QUESTION

My bolometer absorber hangs on metallic legs whose thermal conductivity is proportional to temperature. The bath is at 0.1 K and the absorber runs at twice that temperature. How does the gradient along the legs change the phonon-noise NEP from the isothermal value √(4 kB T0² G)? I would also like to know how the answer scales with the temperatures, the conductance and the conductivity exponent, and where one regime gives way to the next.

ANSWER

For your legs the gradient multiplies NEP² by F = 0.517, so the NEP is 0.719 times the isothermal value. The derivation comes first, then the limits.

Premises and conventions

"Phonon noise" here means the fluctuation of the heat flow, whatever carries the heat. Spectral densities are one-sided, and NEP² is in W²/Hz. The legs have length L, combined uniform cross-section A and conductivity k ∝ Tⁿ with n ≥ 0. They exchange heat at their ends alone. Transport is diffusive, each slice is in local equilibrium, and the noise is classical. The frequency is low enough for the heat flow J to be the same all along a leg.

The absorber is at T0, the bath at Tb, and t = Tb/T0 lies between 0 and 1. G = dP/dT0 = A k(T0)/L is the conductance at the absorber temperature, with Tb held fixed.

Derivation

With x measured from the absorber, J = −A k dT/dx + j. The random part j has spectral density 4 kB T² k A δ(x − x′). Integrating over the leg and linearising gives

δJ = G δT0 + (1/L) ∫ j dx.

The last term enters the absorber's energy balance just as an input power does, apart from its sign. Its spectral density is therefore NEP²:

NEP² = (1/L²) ∫ 4 kB T² k A dx = 4 kB T0² G F, where F = ∫₀¹ s^(n+2) dξ, s = T/T0, ξ = x/L.

Constant mean heat flow makes s^(n+1) fall linearly, s^(n+1) = 1 − (1 − t^(n+1)) ξ. Changing the variable from ξ to s gives

F = (n+1)/(1 − t^(n+1)) · ∫ s^(2n+2) ds from t to 1
F = [(n+1)/(2n+3)] · (1 − t^(2n+3))/(1 − t^(n+1)).

Dimensional analysis

The quantities NEP², kB, T0, Tb and G involve three independent dimensions: energy, time and temperature. Two dimensionless groups remain, NEP²/(kB T0² G) and t, besides the pure number n. Hence NEP² = kB T0² G × function(t, n), and the derivation supplies the function 4F.

At fixed T0, t and n, NEP ∝ √G for small and large G alike. There is no crossover in G.

F is the average of s^(n+2) over the interval from t to 1 with weight sⁿ. Raising t removes the lowest values, so F rises steadily with t, from (n+1)/(2n+3) to 1.

Limits in t

Small gradient, δ = 1 − t → 0:
F = 1 − (n+2)δ/2 + (n+2)(3n+2)δ²/12 + …

Cold bath, t → 0:
F = [(n+1)/(2n+3)] · (1 + t^(n+1) + …)

The straight line 1 − (n+2)δ/2 meets the cold-bath plateau at δ = 2/(2n+3), that is, at t = (2n+1)/(2n+3). I take this as the crossover. For n = 1 it is t = 3/5, so your t = 1/2 lies on the cold-bath side.

The full F for n = 1 is compared here with the two expansions above, each taken through its last written term, as t runs from 0 to 1. The cold-bath form follows the full curve at small t and the small-gradient form follows it near t = 1. At your t = 1/2, the marked value, the cold-bath form is the closer of the two.

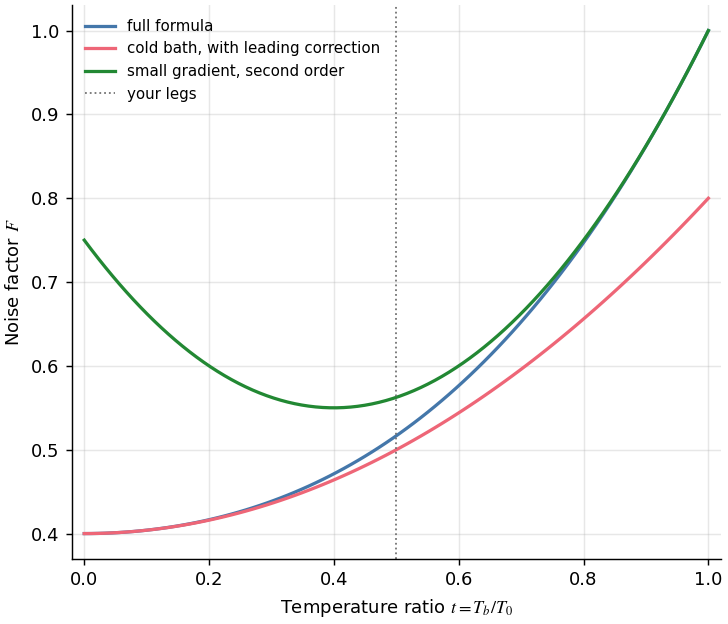

Limits in T0 for a given leg and bath

Now G itself varies as T0ⁿ. Write G = g T0ⁿ and ε = (T0 − Tb)/Tb.

Small ε: NEP² = 4 kB g Tb^(n+2) · [1 + (n+2)ε/2 + …]
Large T0/Tb: NEP² = 4 kB g T0^(n+2) · [(n+1)/(2n+3)] · [1 + (Tb/T0)^(n+1) + …]

For n = 1 the NEP thus starts from a constant and ends as T0^(3/2). The crossover found above corresponds to T0 = 5Tb/3.

Limits in n

Small n, fixed t:
F = [(1 + t + t²)/3] · [1 + n q(t) + …]
q(t) = 1/3 + t ln t/(1 − t) − 2t³ ln t/(1 − t³)

The slope q tends to 1/3 as t → 0, passes through zero at t = 0.159, and equals −0.162 at t = 1/2.

Large n, fixed t:
F = 1/2 − 1/(4n) + …

The terms in t^(n+1) vanish faster than any power of 1/n. If instead y = (n+1) ln(1/t) is held fixed while n grows, then F → (1 + e^(−y))/2. This joins the isothermal value 1 to the steep-gradient value 1/2, with the crossover at y = 1. Applied at t = 1/2, that criterion gives n = 0.443, and n = 1 lies above it.

Your case, n = 1

The formula simplifies to

F = (2/5) · [1 + t² + t⁴/(1 + t)].

At t = 1/2 the approximations compare as follows:

Full formula: F = 0.5167
Cold bath with its leading correction: 0.5000
Small gradient, first order: 0.2500
Small gradient, second order: 0.5625

For a model device with an assumed G = 10⁻¹⁰ W/K at the absorber temperature of 0.2 K:

Isothermal NEP: 1.49 × 10⁻¹⁷ W/√Hz
NEP with the gradient: 1.07 × 10⁻¹⁷ W/√Hz
Mean power carried by the legs: P = G T0 (1 − t²)/2 = 7.50 × 10⁻¹² W

Choosing T0 when the power is fixed

Suppose P and Tb are prescribed and the leg conductance is adjusted to set T0. Eliminating G for n = 1 gives

NEP² = 4 kB Tb P Φ, Φ = (4/5)(1 − t⁵)/[t(1 − t²)²].

Cold bath: Φ = [4/(5t)] · (1 + 2t² + …)
Small gradient: Φ = 1/δ + 3δ/4 + …

A hot absorber raises the noise through its temperature. An absorber close to Tb raises it through the large G needed to carry P. The two leading forms cross at t = 4/9.

Setting dΦ/dt = 0 gives 4t⁵ − 5t² + 1 = 0. By Descartes' rule of signs this has two positive roots or none. One is the simple root t = 1. The polynomial is positive at t = 0 and negative just below t = 1, so the other root lies between them. It is t = 0.467, or T0 = 2.14 Tb, and it is the minimum because Φ diverges at both ends.

At T0 = 2Tb your NEP is 0.29 percent above that minimum. For this fixed-power problem, moving T0 to the optimum would therefore lower the NEP by less than one percent.